# Two curvatures, nearly the same forces

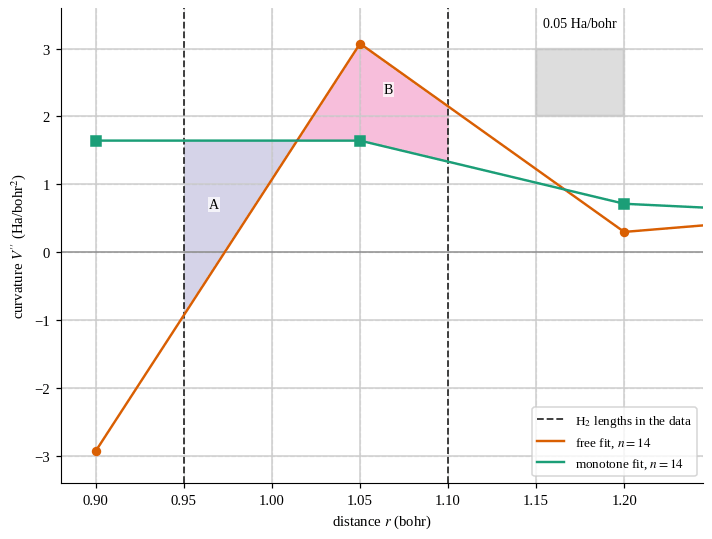

Density-functional tight binding calculates a molecule's energy from a simplified electronic part plus a repulsion $V(r)$ between each pair of atoms. Here $V$ for hydrogen is fitted to force differences: the force from a fuller density-functional calculation minus the force from the electronic part. The figure shows the curvature $V''$ from two such fits. They look very different, yet an area will show how nearly they agree at the data, and how far they part in between.

**1. Force is an area.** The repulsive force is $F=-V'$, so its slope is $-V''$. Moving outward from $r_1$ to $r_2$, the force drops by

$$F(r_1)-F(r_2)=\int_{r_1}^{r_2}V''\,dr .$$

The grey rectangle sets the scale for such areas.

Try this on the green curve between the dashed lines, which mark the two shortest H₂ bond lengths in the data. The flat part contributes about $0.10\times1.65$, the sloping part about $0.05\times1.5$, together 0.24 Ha/bohr. The target forces at these lengths are 0.604 and 0.366 Ha/bohr, a drop of 0.238.

**2. Equal areas leave the shape open.** Now follow the orange curve between the same lines. It loses region A relative to green, then gains region B. Compare the two regions by eye: they nearly cancel, so orange gives almost the same drop. No data lie between the dashed lines, so nothing there tells the fit how to distribute the area.

**3. The end of the curve is a long lever.** Each curvature is a chain of straight segments, fixed by its values at the markers, which are 0.15 bohr apart. The leftmost marker lies outside the data. Between the dashed lines it acts only through the fading end of its influence, from 0.95 to 1.05 bohr, with weight

$$\tfrac12\times0.10\times\tfrac23=0.033\ \text{bohr}.$$

The marker at 1.05 bohr acts across the whole window, with weight

$$0.10\times\tfrac12\left(\tfrac13+1\right)+0.05\times\tfrac12\left(1+\tfrac23\right)=0.108\ \text{bohr}.$$

The ratio is about 3.25. To keep the area, a small rise at 1.05 must be paid for by a fall more than three times as large at 0.90. Check this against the vertical gaps between the orange and green markers at those two positions. The match isn't exact, because the marker at 1.20 moves a little too.

This explains why a large swing costs so little in the fitted forces. It doesn't tell us which small mismatch elsewhere in the data set the swing off.

**4. One rule flattens the green curve.** The monotone fit has an extra condition: curvature may never increase with distance. The free fit rises steeply from its first marker to its second. With that rise forbidden, the best permitted fit puts the two values level, which produces the green plateau. The plateau is the mark of a constraint at its limit, rather than a measured constancy of the curvature.

**5. Estimate the hidden disagreement in force.** At 0.95 bohr both fits give a force of 0.604 Ha/bohr, to within 0.001. Go outward from there to the point where the curves cross between the dashed lines. Green loses about $0.065\times1.65$, leaving a force near 0.50 Ha/bohr. Orange loses less, and the amount it saves is exactly region A. Its force at the crossing is therefore higher than green's by that area.

Region A is a triangle with its upright side on the left dashed line. Read off that side and the horizontal distance to the crossing, then take half their product. You should find roughly one sixth of the green force.

This is the largest disagreement between the two forces anywhere between the dashed lines: up to the crossing the gap grows, and beyond it region B closes it again. It is also several times the typical misfit of either fit to its data, which is 0.010 Ha/bohr for the free fit and 0.015 for the monotone one. A single additional reference force, calculated for H₂ at the bond length where the curves cross, would thus separate two potentials that the present H₂ data at either side can hardly tell apart.